Appendix. Cyclic steady state of reticle-heating magnification

A.1 Model and statement

An EUV reticle is described by a single thermal mode: one temperature rise θ above an electrostatic clamp held at constant temperature, a heat capacity C and a thermal conductance G to the clamp. The reticle absorbs a constant power P during an exposure of length t₁ and no power during the following idle time t₂. Both times are positive, and the cycle repeats with period T = t₁ + t₂ and duty ratio D = t₁/T. Let t = 0 be the start of an exposure, and let u(t) equal 1 during exposure and 0 during idling. With C and G positive and constant, the energy balance is

C dθ/dt = P u(t) − Gθ.   (1)

The magnification error M is the relative enlargement of the pattern: a point at distance r from the field centre moves outward by Mr. Projection scales distance and displacement by the same factor, so M has the same value at the reticle and at the wafer. The clamp is taken to hold the reticle elastically and without slip, and the deformation to follow the temperature without delay. Then M = κθ, where the constant κ is the effective expansion coefficient of the clamped reticle. Multiplying (1) by κ/G gives

τ dM/dt + M = Mₛ u(t),   (2)

with the time constant τ = C/G and the saturation magnification Mₛ = κP/G. Because the power is bounded, M is continuous at the switching instants. We take κ > 0; for κ < 0 every magnification changes sign, and peak and trough refer to the magnitude.

The result to be derived is that (2) has one periodic solution, whose peak M₊ lies at the end of exposure and whose trough M₋ lies at the end of idling:

M₊ = Mₛ [1 − exp(−t₁/τ)] / [1 − exp(−(t₁ + t₂)/τ)],
M₋ = M₊ exp(−t₂/τ).   (3)

Both derivations use the abbreviations

a = exp(−t₁/τ),   b = exp(−t₂/τ),   q = ab = exp(−T/τ),

each of which lies strictly between 0 and 1.

A.2 First derivation: fixed point of the cycle map

Number the cycles k = 0, 1, 2, …, and let mₖ = M(kT) be the magnification at the start of cycle k. Let t′ = t − kT be the time within that cycle. During exposure the difference M − Mₛ obeys τ d(M − Mₛ)/dt = −(M − Mₛ), so

M = Mₛ + (mₖ − Mₛ) exp(−t′/τ),   0 ≤ t′ ≤ t₁.   (4)

The exposure therefore ends at the value

pₖ = a mₖ + (1 − a)Mₛ.   (5)

During idling the source vanishes, and continuity makes pₖ the initial value:

M = pₖ exp[−(t′ − t₁)/τ],   t₁ ≤ t′ ≤ T.   (6)

Setting t′ = T gives mₖ₊₁ = b pₖ. With (5), one whole cycle is the affine map

mₖ₊₁ = q mₖ + b(1 − a)Mₛ.   (7)

A solution has period T if and only if it starts from a fixed point of this map. Since q ≠ 1, there is one fixed point,

m* = Mₛ b(1 − a)/(1 − q).

Inserting it in (5) gives the corresponding value at the end of exposure:

p* = Mₛ(1 − a)[q/(1 − q) + 1] = Mₛ(1 − a)/(1 − q).

Hence m* = b p*. Because q < a, we have 0 < m* < p* < Mₛ. The curve (4) then rises throughout the exposure, and the curve (6) falls throughout the idle time. Thus p* is the peak M₊ and m* is the trough M₋, which proves (3).

The map also gives the approach to this state. Subtracting the fixed-point equation from (7) shows that the deviation is multiplied by q in each cycle:

mₖ − M₋ = qᵏ(m₀ − M₋).   (8)

Every initial condition thus leads to the cyclic steady state. For a reticle that starts at the clamp temperature, m₀ = 0. Equations (5) and (8) then give pₖ − M₊ = −a qᵏ M₋ = −qᵏ⁺¹ M₊, or

pₖ = M₊(1 − qᵏ⁺¹).   (9)

A.3 Second derivation: Fourier series summed by residues

Seek a continuous solution of period T in the form

M(t) = Σₙ cₙ exp(iωₙt),   ωₙ = 2πn/T,

where n runs over all integers and cₙ is the average of M(t) exp(−iωₙt) over one period. The corresponding coefficients of the rectangular drive are

u₀ = D,   uₙ = [1 − exp(−iωₙt₁)]/(iωₙT) for n ≠ 0.   (10)

Multiply (2) by exp(−iωₙt) and average over a period. On integrating the derivative by parts, the boundary term vanishes because M is continuous and periodic. This leaves (1 + iωₙτ)cₙ = Mₛuₙ. The bracket cannot vanish for real ωₙ, so every coefficient is determined:

cₙ = Mₛuₙ/(1 + iωₙτ).   (11)

The coefficients are bounded by a constant times 1/n². The series therefore converges uniformly and, by the uniqueness theorem for Fourier coefficients, equals the continuous function M at every instant, including the switching instants. Combining (10) and (11) gives

M(t)/Mₛ = D + S(t) − S(t − t₁),   (12)

where S is the function of period T defined by

S(σ) = (1/T) Σ exp(iωₙσ)/[iωₙ(1 + iωₙτ)],   summed over n ≠ 0.   (13)

To sum (13) for 0 ≤ σ ≤ T, consider the function of a complex variable z

g(z) = exp(zσ) / {z(1 + zτ)[exp(zT) − 1]}.

It has three kinds of pole.

(i) At z = iωₙ with n ≠ 0, the factor exp(zT) − 1 has a simple zero with derivative T. The residue is the nth term of (13), including the factor 1/T, so these residues add up to S(σ).

(ii) At z = −1/τ there is a simple pole with residue exp(−σ/τ)/(1 − q).

(iii) At z = 0 there is a double pole. From exp(zT) − 1 = zT(1 + zT/2 + …) one finds g(z) = [1 + (σ − τ − T/2)z + …]/(Tz²), so the residue is (σ − τ − T/2)/T.

Integrate g around the square with corners (±1 ± i)L, where L = (2N + 1)π/T and the integer N is large enough that L > 1/τ. Write ξ for the real part of z. On the horizontal sides exp(zT) = −exp(ξT), so the factor exp(zσ)/[exp(zT) − 1] has modulus exp(ξσ)/[1 + exp(ξT)], which does not exceed 1. On the vertical sides its modulus is at most 1/[1 − exp(−LT)], which is less than 2. The remaining factor of g falls as 1/L², while the perimeter grows as L. The integral thus tends to zero as N → ∞, and by the residue theorem the residues sum to zero:

S(σ) = 1/2 + (τ − σ)/T − exp(−σ/τ)/(1 − q),   0 ≤ σ ≤ T.   (14)

During exposure the argument t − t₁ in (12) is shifted by one period to t + t₂, which lies in the range of (14). The linear terms then contribute t₂/T, which adds to D to give 1:

M(t)/Mₛ = 1 − (1 − b) exp(−t/τ)/(1 − q),   0 ≤ t ≤ t₁.   (15)

During idling both arguments already lie in that range. The linear terms contribute −t₁/T, which cancels D:

M(t)/Mₛ = (1 − a) exp[−(t − t₁)/τ]/(1 − q),   t₁ ≤ t ≤ T.   (16)

These expressions satisfy (2) and agree at t = t₁, and (16) at t = T equals (15) at t = 0, so the periodic solution sought exists. Expression (15) increases with t and (16) decreases. The peak is therefore the value at t = t₁, namely Mₛ(1 − a)/(1 − q), and the trough is the value at t = T, which is b times the peak. This is again (3).

A.4 Consequences and model values

The term n = 0 of (11) shows that the cycle average of M is DMₛ, whatever the time constant. By (3), the swing within a cycle is

ΔM = M₊ − M₋ = Mₛ(1 − a)(1 − b)/(1 − q).   (17)

For τ → 0 at fixed Mₛ, t₁ and t₂, the peak tends to Mₛ and the trough to zero. For τ → ∞ both tend to DMₛ, and the leading term of the swing is Mₛt₁t₂/(Tτ). Each exposure sweeps the whole interval from M₋ to M₊. The constant magnification correction that minimises the largest residual is therefore the midpoint (M₊ + M₋)/2, and it leaves a largest displacement of rΔM/2 at distance r.

For a model reticle, assume C = 250 J/K, G = 5 W/K, P = 20 W and κ = 2 × 10⁻⁸ K⁻¹. These assumed parameters give τ = 50 s and Mₛ = 80 parts per billion (ppb). With t₁ = 20 s and t₂ = 10 s, the model has

peak M₊ = 58.46 ppb,
trough M₋ = 47.86 ppb,
cycle average DMₛ = 53.33 ppb,
swing ΔM = 10.60 ppb.

Direct summation of (12) and (13) over |n| ≤ 200 gives 58.44 ppb for the peak and 47.87 ppb for the trough. At r = 15 mm from the field centre on the wafer, the uncorrected peak displacement is 0.877 nm, and the midpoint correction leaves at most 0.0795 nm. By (9), a reticle starting at the clamp temperature first comes within 1 % of M₊ at the end of exposure number 8, the first exposure being counted as number 1.

Peak and trough span nearly the whole range from zero to Mₛ when the time constant is short, and they close in on the cycle average DMₛ once it exceeds the period. The curves show (3) against τ at fixed Mₛ = 80 ppb, t₁ = 20 s and t₂ = 10 s, with the model value τ = 50 s marked. The midpoint, which is the best constant correction, moves from Mₛ/2 towards DMₛ as τ grows and already lies close to the cycle average for the model reticle.

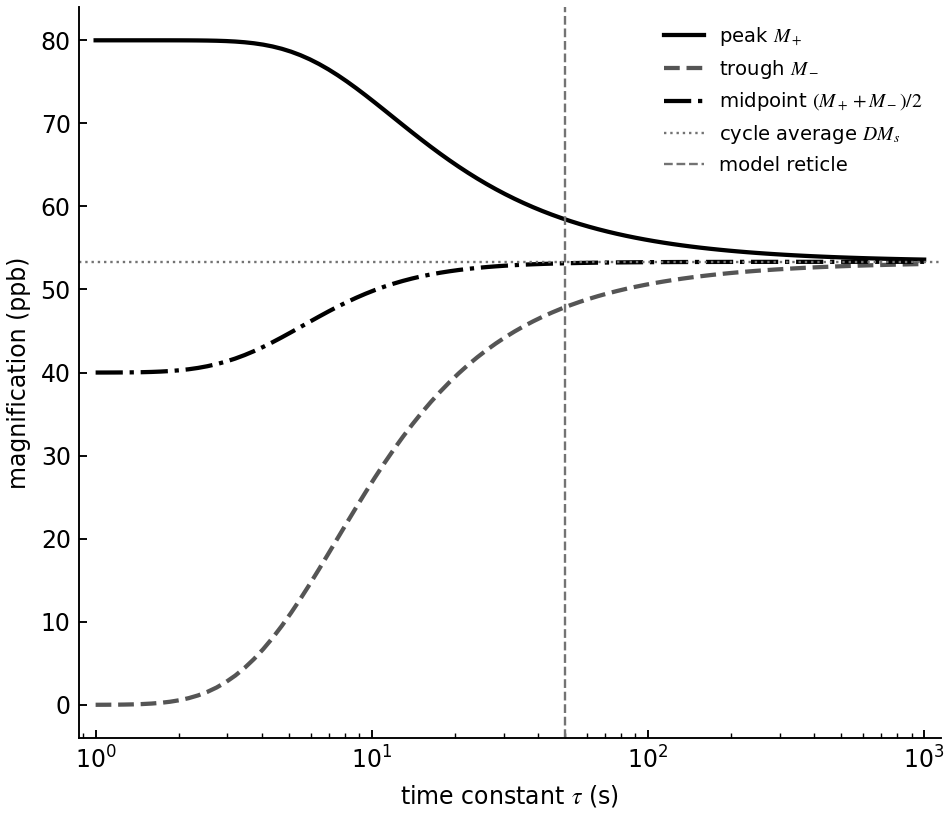

A.5 What each route assumes

Both routes rest on the premises of (2): one thermal mode, a clamp at constant temperature, heat loss proportional to θ, a rectangular heating pulse and a magnification proportional to the instantaneous temperature rise. Both use the continuity of M, the first to join the intervals and the second to remove the boundary term.

The first route assumes that a single number carries the state across each switch and that the coefficients are constant within each interval. It does not need them to be the same in the two intervals. If the conductance is G₁ during exposure and G₂ during idling, the steps from (4) to (9) go through with τ₁ = C/G₁ in (4), τ₂ = C/G₂ in (6) and Mₛ = κP/G₁. The results M₊ = Mₛ(1 − a)/(1 − ab) and M₋ = bM₊ then hold with a = exp(−t₁/τ₁) and b = exp(−t₂/τ₂). This route does not presuppose a periodic response: it derives convergence to one from q < 1. Identical cycles are needed for the fixed point, while the single step (7) also holds for an irregular schedule when a and b are evaluated for each cycle.

The second route assumes a periodic response from the outset and the same coefficients throughout the cycle. A conductance that switched with the exposure would turn the product Gθ in (1) into a convolution of Fourier coefficients, which would couple the harmonics and invalidate (11). The route contains no initial condition, so the approach to the periodic state requires a separate step: the difference δ of two solutions of (2) obeys τ dδ/dt = −δ and decays because τ > 0. On the other hand, (11) does not depend on the pulse shape. It holds for any piecewise continuous periodic drive, and the cycle average is then Mₛ times the average of u. The rectangular shape enters through (10).

If the magnification is a sum of independent modes, each obeying (2) with its own time constant and saturation value, either route applies term by term. The values at the end of exposure and at the end of idling are then sums of the expressions (3). When all saturation values are positive, all terms rise and fall together, and these two sums are the peak and the trough.